\section*{Skin-effect resistance of a solid round via}

\subsection*{Problem}

A solid copper through-silicon via has diameter $d=5\ \mu\mathrm{m}$ and length $\ell=50\ \mu\mathrm{m}$. It carries a sinusoidal current at $f=1\ \mathrm{GHz}$. The metal is represented by a uniform model conductor with assumed resistivity $\rho=20\ \Omega\,\mathrm{nm}$ and assumed permeability $\mu_0=1.257 \times 10^{-6}\ \Omega\,\mathrm{s/m}$.

The via is isolated: its return current leaves the field inside the metal axially symmetric. The current flows along the axis, the fields do not vary along the length, and displacement current in the metal is left out of the model.

\begin{enumerate}
\item[(a)] Find the skin depth, the dc resistance and the ac resistance at $1\ \mathrm{GHz}$.
\item[(b)] Derive the low-frequency and high-frequency limits of the resistance ratio. Compare them with the full solution at $1$, $10$ and $100\ \mathrm{GHz}$.
\item[(c)] Find the frequency at which the ac resistance is $10\,\%$ above the dc resistance.
\end{enumerate}

\subsection*{Solution: results}

Let $a=d/2$ be the radius, $\omega=2\pi f$ the angular frequency, and
\begin{equation}
\delta=\sqrt{\frac{2\rho}{\omega\mu_0}}=\sqrt{\frac{\rho}{\pi f\mu_0}},\qquad
q=\frac{a}{\delta},\qquad
R_{\mathrm{dc}}=\frac{\rho\ell}{\pi a^2}.
\label{eq:defs}
\end{equation}
With $x=(1+j)q$, $j^2=-1$, and the modified Bessel functions $I_0$ and $I_1$, the resistance ratio is
\begin{equation}
\frac{R}{R_{\mathrm{dc}}}=\operatorname{Re}\left[\frac{x\,I_0(x)}{2\,I_1(x)}\right].
\label{eq:full}
\end{equation}
Its two limits are
\begin{align}
\frac{R}{R_{\mathrm{dc}}}&=1+\frac{1}{48}\left(\frac{a}{\delta}\right)^4+O(q^8), & q&\to 0,
\label{eq:low}\\
\frac{R}{R_{\mathrm{dc}}}&=\frac{a}{2\delta}+\frac14+O(q^{-1}), & q&\to\infty.
\label{eq:high}
\end{align}
The low-frequency law also has a two-sided error bound. With $\varepsilon=q^4/48$ and any $q>0$,
\begin{equation}
1+\varepsilon-\varepsilon^2<\frac{R}{R_{\mathrm{dc}}}<1+\varepsilon .
\label{eq:bound}
\end{equation}

For the model via at $1\ \mathrm{GHz}$, $\delta=2.25\ \mu\mathrm{m}$, $R_{\mathrm{dc}}=0.05093\ \Omega$ and $R=0.05250\ \Omega$. The resistance is $10\,\%$ above its dc value at $1.85\ \mathrm{GHz}$.

\subsection*{Derivation of the full solution}

\paragraph{Field in the metal.}
Phasors are peak amplitudes with time factor $e^{j\omega t}$. The electric field has the component $E(r)$ along the axis, and the magnetic field has the azimuthal component $H(r)$. Faraday's and Amp\`ere's laws give
\begin{equation}
\frac{dE}{dr}=j\omega\mu_0 H,\qquad
\frac1r\frac{d}{dr}(rH)=\frac{E}{\rho}.
\label{eq:maxwell}
\end{equation}
Elimination of $H$ yields
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{dE}{dr}\right)=\gamma^2E,\qquad
\gamma^2=\frac{j\omega\mu_0}{\rho}=\frac{2j}{\delta^2},\qquad
\gamma=\frac{1+j}{\delta}.
\label{eq:ode}
\end{equation}
The solution that is finite at $r=0$ is
\begin{equation}
E(r)=E(a)\,\frac{I_0(\gamma r)}{I_0(\gamma a)}.
\end{equation}

\paragraph{Current and impedance.}
Amp\`ere's law around the surface gives the via current $I_{\mathrm v}=2\pi aH(a)$. Using $I_0'=I_1$ and $j\omega\mu_0=\rho\gamma^2$,
\begin{equation}
I_{\mathrm v}=\frac{2\pi a}{\rho\gamma}\,E(a)\,\frac{I_1(\gamma a)}{I_0(\gamma a)}.
\end{equation}
The internal impedance of the length $\ell$ is therefore
\begin{equation}
Z=\frac{E(a)\,\ell}{I_{\mathrm v}}
=\frac{\rho\gamma\ell}{2\pi a}\,\frac{I_0(\gamma a)}{I_1(\gamma a)} .
\end{equation}
Division by $R_{\mathrm{dc}}$, with $x=\gamma a=(1+j)q$, gives
\begin{equation}
\frac{Z}{R_{\mathrm{dc}}}=\frac{x\,I_0(x)}{2\,I_1(x)} .
\label{eq:zratio}
\end{equation}

\paragraph{The real part is the loss resistance.}
Multiply Eq.~\eqref{eq:ode} by $rE^*$ and integrate from $0$ to $a$. One integration by parts gives
\begin{equation}
aE^*(a)E'(a)-\int_0^a r|E'|^2dr
=\frac{j\omega\mu_0}{\rho}\int_0^a r|E|^2dr .
\end{equation}
The second term on the left is real. Since $aE'(a)=j\omega\mu_0I_{\mathrm v}/(2\pi)$, the imaginary part of the equation is
\begin{equation}
\operatorname{Re}\left[E^*(a)I_{\mathrm v}\right]
=\int_0^a\frac{|E|^2}{\rho}\,2\pi r\,dr .
\end{equation}
Multiplied by $\ell/2$, the right side is the mean Joule power in the via, and the left side is $\frac12|I_{\mathrm v}|^2\operatorname{Re}Z$. Hence $R=\operatorname{Re}Z$, which proves Eq.~\eqref{eq:full}.

\subsection*{Derivation of the limits}

\paragraph{Low frequency.}
The power series of the Bessel functions give
\begin{equation}
\frac{x\,I_0(x)}{2\,I_1(x)}
=\frac{1+\frac{x^2}{4}+\frac{x^4}{64}+\cdots}{1+\frac{x^2}{8}+\frac{x^4}{192}+\cdots}
=1+\frac{x^2}{8}-\frac{x^4}{192}+O(x^6).
\label{eq:series}
\end{equation}
Here $x^2=2jq^2$ is imaginary and $x^4=-4q^4$ is real. The term in $x^2$ thus contributes to the reactance, while the term in $x^4$ adds $4q^4/192=q^4/48$ to the resistance ratio. The term in $x^6$ is imaginary again, so the next real term is of order $q^8$. This proves Eq.~\eqref{eq:low}.

\paragraph{Error bound.}
Let $z_n$ be the positive zeros of the Bessel function $J_1$. The product representation
\begin{equation}
I_1(x)=\frac{x}{2}\prod_{n=1}^{\infty}\left(1+\frac{x^2}{z_n^2}\right)
\end{equation}
is differentiated logarithmically. With $I_1'=I_0-I_1/x$ this gives
\begin{equation}
\frac{x\,I_0(x)}{2\,I_1(x)}=1+\sum_{n=1}^{\infty}\frac{x^2}{x^2+z_n^2}.
\end{equation}
Setting $x^2=2jq^2$ and taking the real part,
\begin{equation}
\frac{R}{R_{\mathrm{dc}}}=1+\sum_{n=1}^{\infty}\frac{t_n}{1+t_n},\qquad
t_n=\frac{4q^4}{z_n^4}.
\label{eq:sum}
\end{equation}
Comparison of the $x^4$ terms with Eq.~\eqref{eq:series} gives $\sum_n z_n^{-4}=1/192$, and so $\sum_n t_n=\varepsilon$. For positive $t$,
\begin{equation}
t-t^2<\frac{t}{1+t}<t .
\end{equation}
Summation over $n$, together with $\sum_n t_n^2<\left(\sum_n t_n\right)^2$, proves Eq.~\eqref{eq:bound}.

Each term of Eq.~\eqref{eq:sum} increases with $q$ and tends to 1 as $q\to\infty$. Since there are infinitely many terms, the ratio rises from 1 without bound. Each value above 1 is therefore reached at one frequency, which makes part (c) well posed.

\paragraph{High frequency.}
The argument of $x$ is $\pi/4$, so the large-argument expansions valid for $|\arg x|<\pi/2$ apply:
\begin{align}
I_0(x)&\sim\frac{e^x}{\sqrt{2\pi x}}\left(1+\frac{1}{8x}+\frac{9}{128x^2}+\cdots\right),\\
I_1(x)&\sim\frac{e^x}{\sqrt{2\pi x}}\left(1-\frac{3}{8x}-\frac{15}{128x^2}+\cdots\right).
\end{align}
Their quotient gives
\begin{equation}
\frac{x\,I_0(x)}{2\,I_1(x)}=\frac{x}{2}+\frac14+\frac{3}{16x}+O(x^{-2}).
\end{equation}
Since $\operatorname{Re}x=q$ and $\operatorname{Re}(1/x)=1/(2q)$,
\begin{equation}
\frac{R}{R_{\mathrm{dc}}}=\frac q2+\frac14+\frac{3}{32q}+O(q^{-2}),
\label{eq:highnext}
\end{equation}
which proves Eq.~\eqref{eq:high}. The leading term corresponds to $R=\rho\ell/(2\pi a\delta)$, the resistance of a conducting strip of width $2\pi a$ and thickness $\delta$.

\subsection*{Numerical solution}

\paragraph{(a) Resistance at $1\ \mathrm{GHz}$.}
The radius is $a=2.50\ \mu\mathrm{m}$. The skin depth is
\begin{equation}
\delta=\sqrt{\frac{20\ \Omega\,\mathrm{nm}}{\pi\,(1\ \mathrm{GHz})\,\mu_0}}
=2.251\ \mu\mathrm{m}.
\end{equation}
The units under the root are $\Omega\,\mathrm{m}/(\mathrm{s}^{-1}\,\Omega\,\mathrm{s/m})=\mathrm{m}^2$. The dimensionless radius is $q=1.111$, and the dc resistance is
\begin{equation}
R_{\mathrm{dc}}=
\frac{(20\ \Omega\,\mathrm{nm})(50\ \mu\mathrm{m})}
{\pi(2.50\ \mu\mathrm{m})^2}
=0.05093\ \Omega .
\end{equation}
Equation~\eqref{eq:full} gives $R/R_{\mathrm{dc}}=1.0309$, hence
\begin{equation}
R=1.0309\times 0.05093\ \Omega=0.05250\ \Omega .
\end{equation}
The skin effect raises the resistance of the model via by $3.09\,\%$.

\paragraph{(b) Comparison of the limits.}
The skin depth varies as $f^{-1/2}$. Equations~\eqref{eq:full}, \eqref{eq:low} and \eqref{eq:high}, the last two without their remainders, give the following ratios.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$f$ (GHz) & $\delta$ ($\mu$m) & $a/\delta$ & Full solution & Low-$f$ law & High-$f$ law\\
\hline
$1$ & $2.25$ & $1.11$ & $1.0309$ & $1.0317$ & $0.80536$\\
$10$ & $0.712$ & $3.51$ & $2.0311$ & $4.1709$ & $2.0062$\\
$100$ & $0.225$ & $11.1$ & $5.8120$ & $318.09$ & $5.8036$\\
\hline
\end{tabular}
\end{center}

At $1\ \mathrm{GHz}$ the low-frequency law exceeds the full solution by $0.076\,\%$. The bound in Eq.~\eqref{eq:bound} places the ratio between $1.0307$ and $1.0317$. The high-frequency law gives a ratio below 1 there, which contradicts Eq.~\eqref{eq:sum}; it does so for every $q<3/2$.

The resistance ratio $R/R_{\mathrm{dc}}$ is plotted against frequency from the full solution and the two limiting laws, with $d=5\ \mu\mathrm{m}$ and $\rho=20\ \Omega\,\mathrm{nm}$ held fixed. As the frequency rises, the full solution leaves the low-frequency law and approaches the high-frequency law.

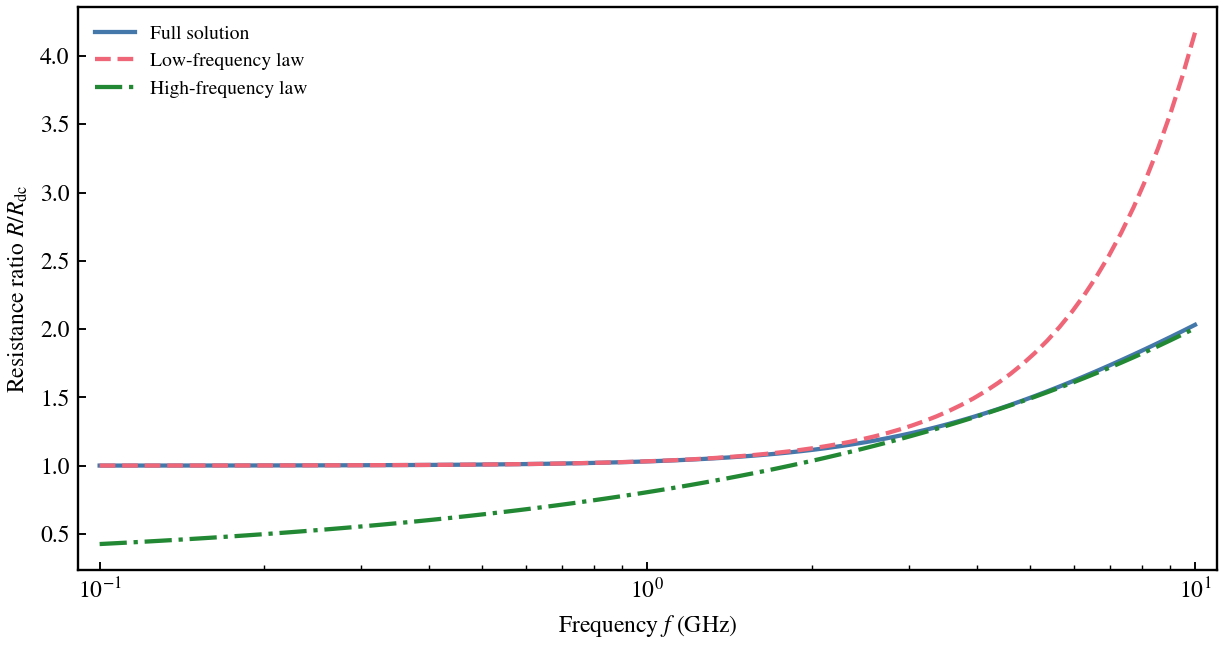

At $10\ \mathrm{GHz}$ the high-frequency law is the closer of the two. At $100\ \mathrm{GHz}$ it lies below the full solution by $0.00839$ in the ratio, and the next term $3/(32q)$ of Eq.~\eqref{eq:highnext} equals $0.00844$. The corresponding ac resistance is $0.296\ \Omega$.

\paragraph{(c) Frequency for a rise of $10\,\%$.}
Let $\eta$ be the relative rise. A numerical root of Eq.~\eqref{eq:full} with $R/R_{\mathrm{dc}}=1+\eta$ is $q_*=1.511$. From Eq.~\eqref{eq:defs},
\begin{equation}
f_*=\frac{\rho\,q_*^2}{\pi\mu_0a^2}=1.851\ \mathrm{GHz}.
\end{equation}
The units are $\Omega\,\mathrm{m}/[(\Omega\,\mathrm{s/m})\,\mathrm{m}^2]=\mathrm{s}^{-1}$. The low-frequency law instead gives $q^4=48\eta$ and
\begin{equation}
f_{\mathrm{low}}=\frac{\rho\sqrt{48\eta}}{\pi\mu_0a^2}=1.776\ \mathrm{GHz}.
\end{equation}
This estimate lies below $f_*$ because, by Eq.~\eqref{eq:bound}, the low-frequency law overstates the resistance at each nonzero frequency.